\section*{Spin projection of a determinant and the hydrogen molecule}

\textbf{Problem.} A Slater determinant has $m$ orbitals with spin $\alpha$ and $n\le m$ orbitals with spin $\beta$.
(a) Project it onto total spin $S=M=(m-n)/2$ and find all expansion coefficients.
(b) Show that for two electrons the projected determinant has the form of a generalized valence bond (GVB) pair.
(c) For H$_2$ with one function per atom, compare projection after variation with projection before variation around the Coulson--Fischer point.
(d) Evaluate the results for a Gaussian model of H$_2$.

\textbf{Conventions.} Spin is measured in units of $\hbar$, and $N=m+n$. The orbitals $a_1,\dots,a_m$ carry $\alpha$ and $b_1,\dots,b_n$ carry $\beta$. An $a_i$ need not be orthogonal to a $b_j$. The projector $O_S$ is the orthogonal projector onto the eigenspace of $\hat S^2$ with eigenvalue $S(S+1)$. In L\"owdin's product form it is
\begin{equation}
O_S=\prod_{S'\neq S}\frac{\hat S^2-S'(S'+1)}{S(S+1)-S'(S'+1)},
\label{proj}
\end{equation}
where $S'$ runs over the other spins possible for $N$ electrons. Each factor is 1 on spin $S$, and one factor vanishes on every other spin.

\subsection*{Solution (a): the Sanibel coefficients}

\textbf{Reduction to spin functions.} Write the determinant as
\begin{equation}
D=\sqrt{N!}\,\mathcal A\,[\Phi\,\Theta_0],\qquad
\Phi=a_1(1)\cdots a_m(m)\,b_1(m+1)\cdots b_n(N),
\end{equation}
with $\Theta_0=\alpha(1)\cdots\alpha(m)\beta(m+1)\cdots\beta(N)$ and $\mathcal A=(1/N!)\sum_P(-1)^P P$. The operator $\hat S^2$ is symmetric in the electrons and acts on spin alone. Hence $O_S$ commutes with $\mathcal A$ and with $\Phi$, so that
\begin{equation}
O_SD=\sqrt{N!}\,\mathcal A\,[\Phi\,O_S\Theta_0].
\label{reduce}
\end{equation}
It remains to find $O_S\Theta_0$.

\textbf{Form of the expansion.} Call positions $1,\dots,m$ the first group and the other $n$ positions the second group. Permutations of spins within either group leave $\Theta_0$ unchanged and commute with $O_S$, so they leave $O_S\Theta_0$ unchanged. The projector also conserves $M$, so every spin string in $O_S\Theta_0$ has $n$ spins $\beta$. Two such strings with the same number $k$ of $\beta$ spins in the first group are connected by permutations within the groups and therefore have equal coefficients. Thus
\begin{equation}
O_S\Theta_0=\sum_{k=0}^{n}C_k T_k,
\label{form}
\end{equation}
where $T_k$ is the sum of all distinct strings obtained by exchanging $k$ spins $\alpha$ of the first group with $k$ spins $\beta$ of the second. It has $\binom mk\binom nk$ terms, and $T_0=\Theta_0$.

\textbf{Recurrence.} For a normalized state of spin $S$ and projection $M$, $\|\hat S_+\psi\|^2=S(S+1)-M(M+1)$. This vanishes for $S=M$, so $\hat S_+O_S\Theta_0=0$.

Let $U_k$ be the sum of all strings with $k$ spins $\beta$ in the first group and $n-k-1$ in the second. The operator $\hat S_+$ turns one $\beta$ into $\alpha$. Acting on $T_k$ it has two effects:
\begin{itemize}
\item Raising a spin in the second group gives strings of $U_k$. Each has $k+1$ spins $\alpha$ in that group, any of which can be the raised one, so each string arises $k+1$ times.
\item Raising a spin in the first group gives strings of $U_{k-1}$. Each has $m-k+1$ spins $\alpha$ in that group, so each string arises $m-k+1$ times.
\end{itemize}
Therefore
\begin{equation}
\hat S_+T_k=(k+1)U_k+(m-k+1)U_{k-1},
\end{equation}
with $U_{-1}=U_n=0$. The coefficient of $U_k$ in $\hat S_+O_S\Theta_0$ must vanish:
\begin{equation}
(k+1)C_k+(m-k)C_{k+1}=0,\qquad k=0,\dots,n-1.
\label{rec}
\end{equation}
Since $\binom m{k+1}=\binom mk\,(m-k)/(k+1)$, the solution is
\begin{equation}
C_k=C_0\,\frac{(-1)^k}{\binom mk}.
\label{ratio}
\end{equation}

\textbf{Normalization.} Define $V=\sum_k(-1)^kT_k/\binom mk$, so that $O_S\Theta_0=C_0V$. By the recurrence $\hat S_+V=0$. With $\hat S^2=\hat S_-\hat S_++\hat S_z^2+\hat S_z$ it follows that $V$ is an eigenfunction of $\hat S^2$ with eigenvalue $M(M+1)$, hence $O_SV=V$. Because $O_S$ is Hermitian,
\begin{equation}
C_0\langle V|V\rangle=\langle V|O_S\Theta_0\rangle=\langle V|\Theta_0\rangle=1 .
\end{equation}
The spin strings are orthonormal, so
\begin{equation}
\frac1{C_0}=\langle V|V\rangle=\sum_{k=0}^n\frac{\binom mk\binom nk}{\binom mk^2}
=\sum_{k=0}^n\frac{\binom nk}{\binom mk}.
\end{equation}
The beta integral gives $1/\binom mk=(m+1)\int_0^1t^k(1-t)^{m-k}\,dt$. Inserting it and using the binomial theorem,
\begin{align}
\frac1{C_0}&=(m+1)\int_0^1(1-t)^{m-n}\sum_{k=0}^n\binom nk t^k(1-t)^{n-k}\,dt\nonumber\\
&=(m+1)\int_0^1(1-t)^{m-n}\,dt=\frac{m+1}{m-n+1}.
\end{align}
The coefficients are therefore
\begin{equation}
\boxed{\;C_k=\frac{m-n+1}{m+1}\,\frac{(-1)^k}{\binom mk},\qquad S=M=\frac{m-n}2\;}
\label{sanibel}
\end{equation}
By \eqref{reduce}, the same coefficients multiply the determinants in which $k$ spins $\alpha$ on the $a$ orbitals are exchanged with $k$ spins $\beta$ on the $b$ orbitals, the order of the orbitals being kept.

\subsection*{Solution (b): two electrons}

For $m=n=1$ and $S=0$, \eqref{sanibel} gives $C_0=1/2$ and $C_1=-1/2$. With normalized real orbitals $a$ and $b$, and products written in the order of electrons 1 and 2,
\begin{equation}
O_0D=\tfrac12\bigl(|a\alpha\,b\beta|-|a\beta\,b\alpha|\bigr)
=\tfrac12(ab+ba)\,\frac{\alpha\beta-\beta\alpha}{\sqrt2}.
\label{pair}
\end{equation}
The second equality follows on expanding both determinants, each with its factor $1/\sqrt2$. The right side is an unnormalized GVB pair: a singlet built from two orbitals that may overlap. The remainder is the triplet part,
\begin{equation}
D-O_0D=\tfrac12(ab-ba)\,\frac{\alpha\beta+\beta\alpha}{\sqrt2}.
\label{trip}
\end{equation}
The identity of form holds for any $a$ and $b$. The energy-optimized GVB pair results when $a$ and $b$ minimize the energy of the projected function, that is, when projection precedes variation.

\subsection*{Solution (c): H$_2$ with two basis functions}

\textbf{Orbitals.} Let $g$ and $u$ be the real, normalized gerade and ungerade combinations of the two atomic functions. The variation is taken over pairs that inversion interchanges:
\begin{equation}
a=\sqrt{1-x}\,g+\sqrt x\,u,\qquad b=\sqrt{1-x}\,g-\sqrt x\,u,\qquad 0\le x\le\tfrac12 .
\end{equation}
The restricted determinant is $x=0$. Multiplying out gives
\begin{equation}
\tfrac12(ab+ba)=(1-x)\,gg-x\,uu,\qquad
\tfrac12(ab-ba)=\sqrt{x(1-x)}\,(ug-gu).
\end{equation}
The squared norms are $(1-x)^2+x^2$ and $2x(1-x)$; their sum is 1.

\textbf{Matrix elements.} Let $\varepsilon_g,\varepsilon_u$ be the one-electron energies, and set $J_{pq}=(pp|qq)$ and $\kappa=(gu|gu)$ in charge-density notation. With the nuclear repulsion $1/R$ in atomic units,
\begin{align}
E_1&=2\varepsilon_g+J_{gg}+1/R,\qquad E_2=2\varepsilon_u+J_{uu}+1/R,\nonumber\\
E_T&=\varepsilon_g+\varepsilon_u+J_{gu}-\kappa+1/R .
\end{align}
These are the energies of $gg$, of $uu$ and of the triplet. The functions $gg$ and $uu$ differ in both orbitals, so they are coupled by $\kappa$ alone. As the Coulomb self-energy of a nonzero real density, $\kappa$ is positive. It is assumed that $E_2>E_1$.

\textbf{Variation without projection.} The Hamiltonian is spin-free, so the singlet and triplet parts do not mix. The energy of $D$ is
\begin{align}
E_U(x)&=(1-x)^2E_1+x^2E_2-2x(1-x)\kappa+2x(1-x)E_T\nonumber\\
&=E_1-2\delta x+qx^2,
\label{eu}
\end{align}
where
\begin{equation}
\delta=E_1+\kappa-E_T,\qquad q=E_1+E_2+2\kappa-2E_T .
\end{equation}
Inserting the matrix elements gives $q=(gg-uu|gg-uu)+4\kappa>0$. The minimum therefore lies at
\begin{equation}
x_U=0\ \ (\delta\le0),\qquad x_U=\delta/q\ \ (\delta>0).
\label{xu}
\end{equation}
The second value is below $1/2$ because $q/2-\delta=(E_2-E_1)/2>0$. The Coulson--Fischer distance $R_c$ is where $\delta$ passes from negative to positive, so there $E_T-E_1=\kappa$. Beyond it, the minimum energy is $E_U=E_1-\delta^2/q$.

\textbf{Projection after variation.} The normalized energy of the singlet part is
\begin{equation}
E_P(x)=\frac{(1-x)^2E_1+x^2E_2-2x(1-x)\kappa}{(1-x)^2+x^2}=E_1-2\kappa x+O(x^2).
\label{ep}
\end{equation}
Projection after variation (PAV) gives $E_P(x_U)$. For $R<R_c$ this is $E_1$, since the determinant is already a singlet. For $R>R_c$ it starts as $E_1-2\kappa\delta/q$, which is linear in $\delta$. If $\delta'(R_c)>0$, the slope of the PAV curve jumps by
\begin{equation}
\Delta\!\left(\frac{dE_{\mathrm{PAV}}}{dR}\right)_{R_c}=-\,\frac{2\kappa\,\delta'(R_c)}{q}<0 .
\label{jump}
\end{equation}
The unprojected energy has no slope jump, because its lowering is quadratic in $\delta$.

\textbf{Projection before variation.} Now $E_P(x)$ itself is minimized. Its slope at $x=0$ is $-2\kappa<0$, so the minimum has $x>0$ at every finite $R$ that satisfies the premises. The quotient \eqref{ep} is the Rayleigh quotient of
\begin{equation}
\mathbf H=\begin{pmatrix}E_1&\kappa\\\kappa&E_2\end{pmatrix}
\end{equation}
for the vector $(1-x,\,-x)$. With $\Delta_E=(E_2-E_1)/2$, the lower eigenvalue and its component ratio are
\begin{align}
E_{\mathrm{GVB}}&=\frac{E_1+E_2}2-\sqrt{\Delta_E^2+\kappa^2},\label{gvb}\\
\frac{x_G}{1-x_G}&=\frac{\sqrt{\Delta_E^2+\kappa^2}-\Delta_E}{\kappa}.
\label{xg}
\end{align}
The ratio follows from the first row, $E_1-\kappa\,x_G/(1-x_G)=E_{\mathrm{GVB}}$. It lies between 0 and 1, so $0<x_G<1/2$ and the eigenvector belongs to the allowed family. Hence $E_{\mathrm{GVB}}\le E_P(x_U)$. The radicand is at least $\kappa^2>0$, so \eqref{gvb} is as smooth in $R$ as the integrals, and the curve has no kink at $R_c$.

\subsection*{Solution (d): numerical illustration}

\textbf{Model.} Each proton carries one normalized Gaussian $(2\zeta/\pi)^{3/4}e^{-\zeta r^2}$ with the assumed exponent $\zeta=0.4$ bohr$^{-2}$. The energies below belong to this model. Lengths are in bohr and energies in hartree.

\textbf{Integrals.} The product of the functions on $A$ and $B$ is $\sigma$ times a normalized Gaussian density of exponent $2\zeta$ at the bond midpoint, with $\sigma=e^{-\zeta R^2/2}$. Applying $-\frac12\nabla^2$ to one function and averaging over this density gives the kinetic integrals $3\zeta/2$ (same centre) and $\frac12\zeta(3-\zeta R^2)\sigma$ (two centres).

A normalized Gaussian density of exponent $p$ has the potential $\mathrm{erf}(\sqrt p\,d)/d$ at distance $d$. This function solves Poisson's equation, is finite at $d=0$ and tends to $1/d$. Hence
\begin{align}
h_{AA}&=\tfrac32\zeta-2\sqrt{2\zeta/\pi}-\mathrm{erf}(\sqrt{2\zeta}\,R)/R,\nonumber\\
h_{AB}&=\tfrac12\zeta(3-\zeta R^2)\sigma-4\sigma\,\mathrm{erf}(\sqrt{2\zeta}\,R/2)/R .
\end{align}
For two densities of exponent $2\zeta$, the difference of the electron positions has a Gaussian distribution of exponent $\zeta$. The repulsion integrals are therefore
\begin{align}
(AA|AA)&=J_0=2\sqrt{\zeta/\pi},\qquad (AA|BB)=J_1=\mathrm{erf}(\sqrt\zeta R)/R,\nonumber\\
(AA|AB)&=\sigma L,\quad L=2\,\mathrm{erf}(\sqrt\zeta R/2)/R,\qquad (AB|AB)=J_0\sigma^2 .
\end{align}
With $g=(A+B)/\sqrt{2(1+\sigma)}$ and $u=(A-B)/\sqrt{2(1-\sigma)}$, expansion of the densities gives
\begin{align}
\varepsilon_g&=\frac{h_{AA}+h_{AB}}{1+\sigma},\qquad \varepsilon_u=\frac{h_{AA}-h_{AB}}{1-\sigma},\nonumber\\
J_{gg}&=\frac{J_0(1+2\sigma^2)+J_1+4\sigma L}{2(1+\sigma)^2},\qquad
J_{uu}=\frac{J_0(1+2\sigma^2)+J_1-4\sigma L}{2(1-\sigma)^2},\nonumber\\
J_{gu}&=\frac{J_0(1-2\sigma^2)+J_1}{2(1-\sigma^2)},\qquad \kappa=\frac{J_0-J_1}{2(1-\sigma^2)} .
\end{align}

\textbf{Results.} The root of $\delta(R)=0$ is $R_c=2.25$ bohr. One distance below it and two above it give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ & $x_U$ & $x_G$ & $E_U$ & $E_{\mathrm{PAV}}$ & $E_{\mathrm{GVB}}$\\
\hline
2.0 & 0 & 0.152 & $-0.9402$ & $-0.9402$ & $-0.9684$\\
2.5 & 0.0951 & 0.214 & $-0.8780$ & $-0.9015$ & $-0.9194$\\
3.0 & 0.241 & 0.284 & $-0.8459$ & $-0.8747$ & $-0.8776$\\
\hline
\end{tabular}
\end{center}

At $R_c$, projection after variation gains nothing over the restricted determinant, whereas projection before variation lowers the energy by 37.1 millihartree. The slope of the PAV curve jumps there by $-0.141$ hartree/bohr, as given by \eqref{jump}. At both distances beyond $R_c$ the energies obey $E_{\mathrm{GVB}}<E_{\mathrm{PAV}}<E_U$, and $x_G>x_U$: the orbitals optimized after the projector has been applied overlap less, since $\langle a|b\rangle=1-2x$.

The PAV curve has a kink at $R_c$, where it separates from the unprojected curve, while the GVB curve runs smoothly below both. The figure shows the three energies of the model against $R$ for $\zeta=0.4$ bohr$^{-2}$, with the Coulson--Fischer distance marked by the vertical line.

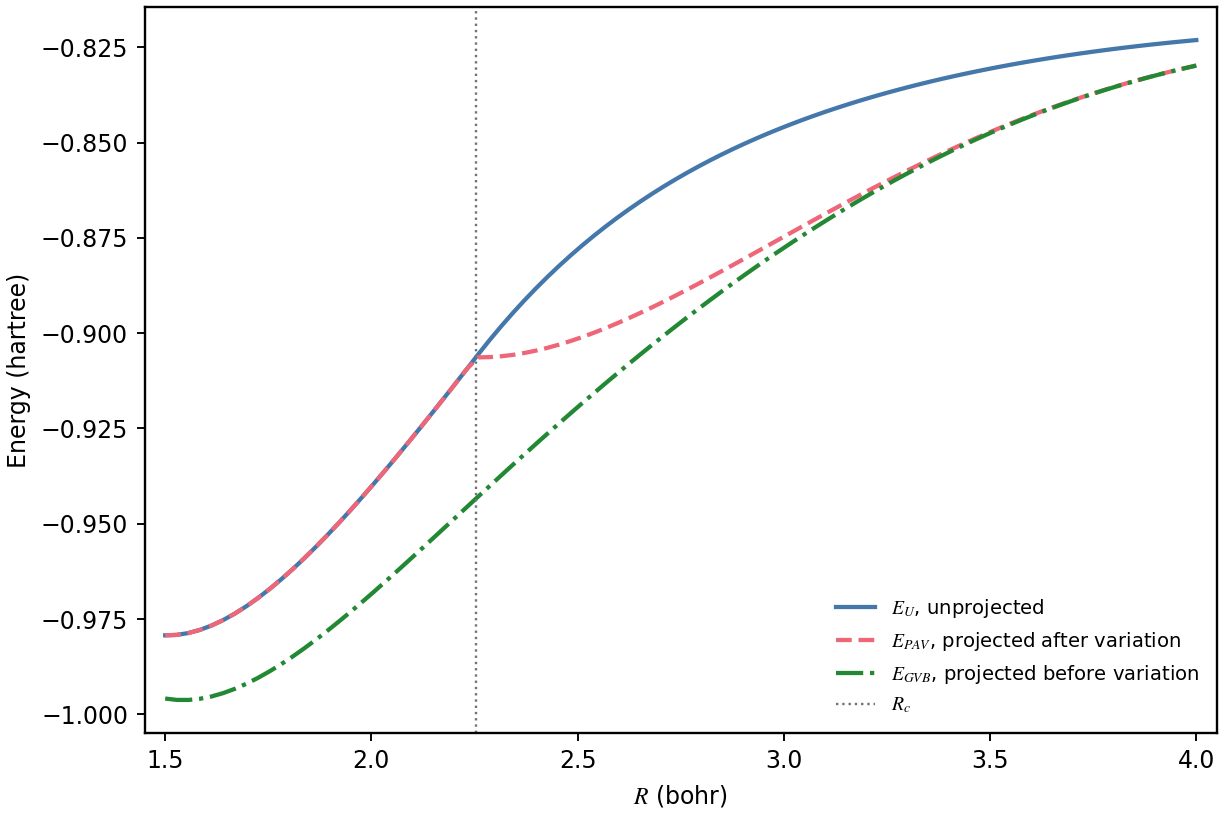

